# Appendix: States of a perfect homosymmetric diradical

## 1. Premises, conventions and result

**System.** The model system is a pair of equivalent dangling bonds on a hydrogen-terminated silicon surface. Two electrons occupy two radical orbitals $a$ and $b$, one on each silicon atom. All other electrons form a frozen closed-shell core. The same derivations hold for trimethylene if $a$ and $b$ are its two terminal radical orbitals and meet the premises below.

**Hamiltonian.** The Hamiltonian of the two electrons is free of spin operators:

$$H=h(1)+h(2)+g(1,2),\qquad g(1,2)=\frac{e^2}{4\pi\varepsilon_0 r_{12}} .$$

The one-electron operator $h$ contains the kinetic energy, the attraction by the nuclei and the Coulomb and exchange fields of the core. The states sought are the eigenstates of $H$ projected onto the space of all distributions of two electrons over $a$ and $b$.

**Orbitals.** The orbitals are real, bounded, exponentially decaying, orthonormal and orthogonal to the core. A mirror plane of the system exchanges them: the reflection $R$ gives $Ra=b$ and $Rb=a$, and it leaves the core and the nuclear framework unchanged. This is the meaning of *homosymmetric*.

**Integrals.** For two charge distributions $\rho$ and $\rho'$, written as products of orbitals,

$$(\rho|\rho')=\iint \rho(\mathbf r_1)\,g(1,2)\,\rho'(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

The integrals needed are

$$J_{aa}=(aa|aa),\quad J_{ab}=(aa|bb),\quad K_{ab}=(ab|ab),\quad l=(aa|ab).$$

The reflection gives $h_{aa}=h_{bb}$, $(bb|bb)=J_{aa}$ and $(bb|ab)=l$.

**Degeneracy.** Orbital energies are defined by the mean field of a density that holds one electron in each radical orbital, half of it with each spin:

$$F_{uv}=h_{uv}+\sum_{i=a,b}\left[(uv|ii)-\tfrac12(ui|iv)\right].$$

Its off-diagonal element is $F_{ab}=h_{ab}+(l+l)-\tfrac12(l+l)$, so that

$$F_{ab}=h_{ab}+l\equiv t .$$

Since $F_{aa}=F_{bb}$ by reflection, the eigenvectors of $F$ can be taken as the delocalised pair

$$\varphi_\pm=\frac{a\pm b}{\sqrt2}$$

with the energies $F_{aa}\pm t$. The two radical orbitals are therefore degenerate if and only if $t=0$. This is the meaning of *perfect*. The condition concerns the sum $h_{ab}+l$; the bare element $h_{ab}$ then equals $-l$.

**Result.** Energies are measured from the core energy plus $h_{aa}+h_{bb}$. At $t=0$ there are one triplet $T$, one covalent singlet $S_0$ and two zwitterionic singlets $Z_1$ and $Z_2$, with

$$E_T=J_{ab}-K_{ab},\qquad E_{S_0}=J_{ab}+K_{ab},$$

$$E_{Z_1}=J_{aa}-K_{ab},\qquad E_{Z_2}=J_{aa}+K_{ab}.$$

The exchange integral of the delocalised pair is

$$K'=(\varphi_+\varphi_-|\varphi_+\varphi_-)=\tfrac12\,(J_{aa}-J_{ab}),$$

and the gaps are

$$E_{S_0}-E_T=E_{Z_2}-E_{Z_1}=2{K_{ab}}\ge 0,\qquad E_{Z_1}-E_T=E_{Z_2}-E_{S_0}=J_{aa}-J_{ab}\ge 0 .$$

No singlet lies below the triplet.

## 2. First derivation: two-electron functions and their matrix elements

**Functions.** Write $uv$ for the spatial product $u(1)v(2)$. The four products $aa$, $ab$, $ba$ and $bb$ span the spatial part of the problem. The total wave function must change sign when the electrons are exchanged. A symmetric spatial function is thus multiplied by the antisymmetric singlet spin function, and an antisymmetric spatial function by one of the three symmetric triplet spin functions. The normalised spatial functions of definite symmetry are

$$T=\frac{ab-ba}{\sqrt2},\qquad S_0=\frac{ab+ba}{\sqrt2},$$

$$Z_1=\frac{aa-bb}{\sqrt2},\qquad Z_2=\frac{aa+bb}{\sqrt2}.$$

They give three triplet states and three singlet states. This equals the number of ways to place two electrons in four spin orbitals, which is six, so the set is complete.

**Elements between products.** For orthonormal orbitals,

$$\langle uv|H|wx\rangle=h_{uw}\delta_{vx}+\delta_{uw}h_{vx}+(uw|vx).$$

After subtraction of $h_{aa}+h_{bb}$ from the diagonal, the different types of element are as follows.

- Both electrons keep their orbitals: $\langle ab|H|ab\rangle=J_{ab}$ and $\langle aa|H|aa\rangle=J_{aa}$.
- Both electrons change orbitals: the one-electron terms vanish by orthogonality. What remains is $\langle ab|H|ba\rangle=(ab|ba)=K_{ab}$ and $\langle aa|H|bb\rangle=(ab|ab)=K_{ab}$. The two are equal because the orbitals are real.
- One electron changes its orbital: $\langle aa|H|ab\rangle=h_{ab}+(aa|ab)=t$. Exchange of the electrons and the reflection $R$ carry this element into all others of its type, so each of them equals $t$.

**Diagonal elements.** In the triplet the exchange element enters with a minus sign:

$$\langle T|H|T\rangle=\tfrac12\,(J_{ab}+J_{ab}-2{K_{ab}})=J_{ab}-K_{ab}.$$

The plus combination gives $\langle S_0|H|S_0\rangle=J_{ab}+K_{ab}$. For the zwitterionic functions the same step with $aa$ and $bb$ gives

$$\langle Z_1|H|Z_1\rangle=J_{aa}-K_{ab},\qquad \langle Z_2|H|Z_2\rangle=J_{aa}+K_{ab}.$$

**Off-diagonal elements.** The Hamiltonian is symmetric in the two electrons, so $T$ has no element with a singlet. Between the two zwitterionic functions,

$$\langle Z_1|H|Z_2\rangle=\tfrac12\,(J_{aa}+K_{ab}-K_{ab}-J_{aa})=0.$$

Between the covalent singlet and the zwitterionic functions,

$$\langle S_0|H|Z_2\rangle=\tfrac12\,(2t+2t)=2t,\qquad \langle S_0|H|Z_1\rangle=\tfrac12\,(2t-2t)=0.$$

At $t=0$ every off-diagonal element vanishes. The four functions are then eigenfunctions, and the diagonal elements are the four energies of the result. Subtraction gives $E_{S_0}-E_T=E_{Z_2}-E_{Z_1}=2{K_{ab}}$ and $E_{Z_1}-E_T=J_{aa}-J_{ab}$.

**The delocalised exchange integral.** Insertion of $\varphi_\pm$ and expansion of the products give

$$\varphi_+\varphi_-+\varphi_-\varphi_+=aa-bb,\qquad \varphi_+\varphi_--\varphi_-\varphi_+=-(ab-ba).$$

Hence $Z_1$ is the open-shell singlet of the delocalised pair, and $T$ is, up to its sign, the open-shell triplet of the same pair. Let $D=\langle\varphi_+\varphi_-|H|\varphi_+\varphi_-\rangle$. The element that interchanges the two orbitals is $\langle\varphi_+\varphi_-|H|\varphi_-\varphi_+\rangle=K'$, because its one-electron terms vanish by orthogonality. The two energies are therefore

$$E_{Z_1}=D+K',\qquad E_T=D-K',$$

so that $K'=\tfrac12(E_{Z_1}-E_T)$. Insertion of the difference $J_{aa}-J_{ab}$ found above yields $K'=\tfrac12(J_{aa}-J_{ab})$.

**Signs.** Both exchange integrals have the form $(\rho|\rho)$ with a real distribution $\rho$. Let $\tilde\rho(\mathbf k)=\int\rho(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The Fourier transform of $1/r$ is $4\pi/k^2$, so

$$(\rho|\rho)=\frac{e^2}{\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,\frac{|\tilde\rho(\mathbf k)|^2}{k^2}\ \ge 0 .$$

The choice $\rho=ab$ gives $K_{ab}\ge0$, and $\rho=\varphi_+\varphi_-$ gives $K'\ge0$. This completes the first derivation.

**Model values.** Take the assumed integrals $J_{aa}=$ 8 eV, $J_{ab}=$ 3 eV and $K_{ab}=$ 0.05 eV for the dangling-bond pair. They give $K'=$ 2.50 eV and the following levels.

| State | Spatial function | Energy (eV) |
|---|---|---|
| $T$ | $(ab-ba)/\sqrt2$ | 2.95 |
| $S_0$ | $(ab+ba)/\sqrt2$ | 3.05 |
| $Z_1$ | $(aa-bb)/\sqrt2$ | 7.95 |
| $Z_2$ | $(aa+bb)/\sqrt2$ | 8.05 |

The levels form two pairs. Each pair is split by $2{K_{ab}}=$ 0.100 eV, and the pairs are separated by $J_{aa}-J_{ab}=$ 5 eV. These energies belong to the model and its assumed integrals.

## 3. Second derivation: charge densities and two commuting parities

**Density matrix of one electron.** Here the Hamiltonian is rewritten as an operator, and its eigenvalues follow without trial functions. In the basis $(a,b)$ the density of one electron at the point $\mathbf r$ is represented by the matrix

$$\hat\rho(\mathbf r)=\begin{pmatrix}a^2&ab\\ ab&b^2\end{pmatrix}=s\,\mathbb 1+d\,\sigma_z+m\,\sigma_x ,$$

with the three real distributions

$$s=\tfrac12(a^2+b^2),\qquad d=\tfrac12(a^2-b^2),\qquad m=ab,$$

and the matrices

$$\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The distribution $d$ is also the product of the delocalised orbitals, since $\varphi_+\varphi_-=\tfrac12(a+b)(a-b)=d$.

**Repulsion as an operator.** The repulsion depends on the positions of the electrons alone. Its projection onto the two-orbital space is therefore

$$G=\iint g(1,2)\,\hat\rho(\mathbf r_1)\otimes\hat\rho(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

The factors of the product act on the first and the second electron, in this order. Insertion of the expansion gives nine terms with the coefficients $(s|s)$, $(s|d)$ and so on. The reflection $R$ leaves $s$ and $m$ unchanged and reverses $d$, so $(s|d)=(m|d)=0$. The remaining coefficients are

$$(s|s)=\tfrac12(J_{aa}+J_{ab}),\qquad (s|m)=\tfrac12(l+l)=l,$$

$$(m|m)=K_{ab},\qquad (d|d)=\tfrac12(J_{aa}-J_{ab}).$$

Because $d=\varphi_+\varphi_-$, the last coefficient is $K'$ by definition. This proves the formula for $K'$ directly from the densities.

**Full Hamiltonian.** The one-electron operator is $h_{aa}\mathbb 1+h_{ab}\sigma_x$ for each electron. Let

$$P_z=\sigma_z\otimes\sigma_z,\qquad P_x=\sigma_x\otimes\sigma_x .$$

With $h_{aa}+h_{bb}$ subtracted, the projected Hamiltonian becomes

$$H=\tfrac12(J_{aa}+J_{ab})+K'P_z+K_{ab}P_x+t\,(\sigma_x\otimes\mathbb 1+\mathbb 1\otimes\sigma_x).$$

The terms with $h_{ab}$ and $l$ have combined into $t=h_{ab}+l$, which vanishes for degenerate orbitals.

**Eigenvalues.** Since $\sigma_z^2=\sigma_x^2=\mathbb 1$, both $P_z$ and $P_x$ have the square $\mathbb 1$, and their eigenvalues $p_z$ and $p_x$ are $+1$ or $-1$. For each electron $\sigma_z\sigma_x=-\sigma_x\sigma_z$. In the product for two electrons the two minus signs cancel, so $P_zP_x=P_xP_z$. The projector onto a given pair of eigenvalues is

$$\tfrac14\,(1+p_zP_z)(1+p_xP_x).$$

The traces of $P_z$, $P_x$ and $P_zP_x$ vanish, and the unit operator has the trace four. Each projector thus has the trace one, and each of the four pairs $(p_z,p_x)$ occurs once. At $t=0$ the energies are

$$E(p_z,p_x)=\tfrac12(J_{aa}+J_{ab})+p_zK'+p_xK_{ab}.$$

**Meaning of the parities.** The eigenvectors of $\sigma_z$ are $a$ and $b$. The value $p_z=+1$ means that both electrons are in the same localised orbital, which is a zwitterionic state, and $p_z=-1$ means that they are in different ones, which is a covalent state. The eigenvectors of $\sigma_x$ are $\varphi_+$ and $\varphi_-$. The value $p_x$ says in the same way whether the electrons share a delocalised orbital.

**Spin.** The exchange of the two electrons acts on the spatial products as

$$\Pi=\tfrac12\,(1+P_z+P_x-P_zP_x).$$

To verify this, apply it to two products. From $P_z\,aa=aa$, $P_x\,aa=bb$ and $P_zP_x\,aa=bb$ follows $\Pi\,aa=aa$. From $P_z\,ab=-ab$, $P_x\,ab=ba$ and $P_zP_x\,ab=-ba$ follows $\Pi\,ab=ba$. The products $bb$ and $ba$ behave alike. The eigenvalue of $\Pi$ is $-1$ for $(p_z,p_x)=(-1,-1)$ and $+1$ for the other three pairs. The pair $(-1,-1)$ is hence the triplet, and the others are singlets.

| State | $p_z$ | $p_x$ | Energy |
|---|---|---|---|
| $T$ | $-1$ | $-1$ | $J_{ab}-K_{ab}$ |
| $S_0$ | $-1$ | $+1$ | $J_{ab}+K_{ab}$ |
| $Z_1$ | $+1$ | $-1$ | $J_{aa}-K_{ab}$ |
| $Z_2$ | $+1$ | $+1$ | $J_{aa}+K_{ab}$ |

The last column uses $\tfrac12(J_{aa}+J_{ab})-K'=J_{ab}$ and $\tfrac12(J_{aa}+J_{ab})+K'=J_{aa}$. A change of $p_x$ from $-1$ to $+1$ raises the energy by $2{K_{ab}}$, and the same change of $p_z$ raises it by $J_{aa}-J_{ab}$. These are all the gaps stated in the result. In the triplet the electrons avoid sharing an orbital in both descriptions, and both exchange terms lower its energy.

**Signs.** Let $\rho$ be $m$ or $d$. Its total charge is zero: for $m$ by orthogonality, for $d$ by equal normalisation. The energy of a test electron in its field is $W(\mathbf r_1)=\int g(1,2)\,\rho(\mathbf r_2)\,d^3r_2$, which satisfies Poisson's equation $\nabla\cdot\nabla W=-(e^2/\varepsilon_0)\rho$. For a neutral distribution $W$ falls at least as fast as $1/r^2$ and its gradient at least as fast as $1/r^3$. The surface term of an integration by parts then vanishes at infinity, and

$$(\rho|\rho)=\int\rho\,W\,d^3r=\frac{\varepsilon_0}{e^2}\int|\nabla W|^2\,d^3r\ \ge 0 .$$

With $\rho=m$ this gives $K_{ab}\ge0$, and with $\rho=d$ it gives $K'\ge0$. This completes the second derivation.

## 4. What each route assumes

**Shared premises.** Both routes assume a frozen closed-shell core, a spin-free Hamiltonian, two real orthonormal orbitals exchanged by a reflection, and $t=0$. Both restrict the two electrons to $a$ and $b$. The energies are the eigenvalues of the Hamiltonian within that space.

**First route.** It assumes the antisymmetry of the total wave function from the start, to construct a complete set of functions. It uses the reflection to equate the diagonal elements of $aa$ and $bb$, which separates $Z_1$ from $Z_2$, and to equate the four elements $t$, which separates $Z_1$ from $S_0$. The condition $t=0$ removes the one remaining element, $2t$ between $S_0$ and $Z_2$. The signs of the gaps rest on the positive Fourier transform of the Coulomb interaction.

**Second route.** It assumes that the repulsion is a function of the positions, so that it can be written with densities. Real orbitals make the density matrix symmetric, and three matrices suffice for its expansion. The reflection removes $(s|d)$ and $(m|d)$. The condition $t=0$ removes the term that commutes with $P_x$ but not with $P_z$. Antisymmetry enters at the end, to assign the spins. The signs of the gaps rest on Poisson's equation and on the neutrality of $m$ and $d$.

**The label of the covalent singlet.** From the four energies, $E_{Z_1}-E_{S_0}=2(K'-K_{ab})$. The covalent singlet is the lowest singlet if $K_{ab}<K'$, a condition which the assumed integrals of the model fulfil. Neither route needs this inequality for the energies themselves.

**Without the reflection in $h$.** Let $h_{aa}$ and $h_{bb}$ differ by $2\delta$, measure energies from $h_{aa}+h_{bb}$, and leave all other integrals unchanged. The Hamiltonian gains the term $\delta(\sigma_z\otimes\mathbb 1+\mathbb 1\otimes\sigma_z)$. It gives zero on $ab$ and $ba$, and it turns $Z_1$ into $2\delta Z_2$ and $Z_2$ into $2\delta Z_1$. At $t=0$ the energies of $T$ and $S_0$ persist, while $Z_1$ and $Z_2$ mix.

**Without degeneracy.** Restore the reflection and let $t$ differ from zero. The states $T$ and $Z_1$ keep their energies, and $S_0$ mixes with $Z_2$ in the block

$$\begin{pmatrix}J_{ab}+K_{ab}&2t\\ 2t&J_{aa}+K_{ab}\end{pmatrix}.$$

Its lower eigenvalue is

$$E_S=\tfrac12(J_{aa}+J_{ab})+K_{ab}-\sqrt{K'^2+4t^2},$$

and its distance from the triplet is

$$E_S-E_T=K'+2{K_{ab}}-\sqrt{K'^2+4t^2}.$$

This is positive as long as $4t^2<(K'+2{K_{ab}})^2-K'^2$, that is,

$$|t|<\sqrt{K_{ab}\,(K_{ab}+K')} .$$

For the assumed integrals the bound is 0.357 eV, which corresponds to a splitting $2|t|$ of 0.714 eV between the energies of $\varphi_+$ and $\varphi_-$. Below this splitting the triplet is the ground state of the model; above it, the singlet is.

How far can the degeneracy of the orbitals be lifted before the triplet ceases to be the ground state? The plot shows $E_T$ and $E_S$ against $|t|$, with the assumed integrals held at $J_{aa}=$ 8 eV, $J_{ab}=$ 3 eV and $K_{ab}=$ 0.05 eV. The triplet energy stays constant, while the singlet starts 0.100 eV above it, falls ever more steeply and crosses it at $|t|=$ 0.357 eV.

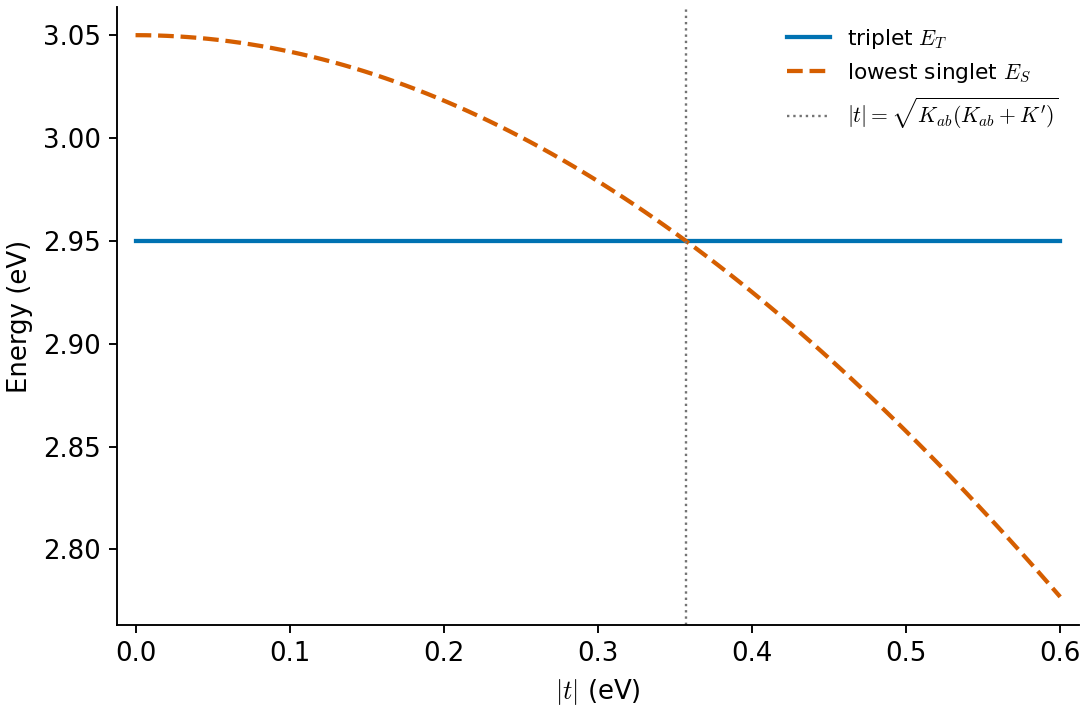

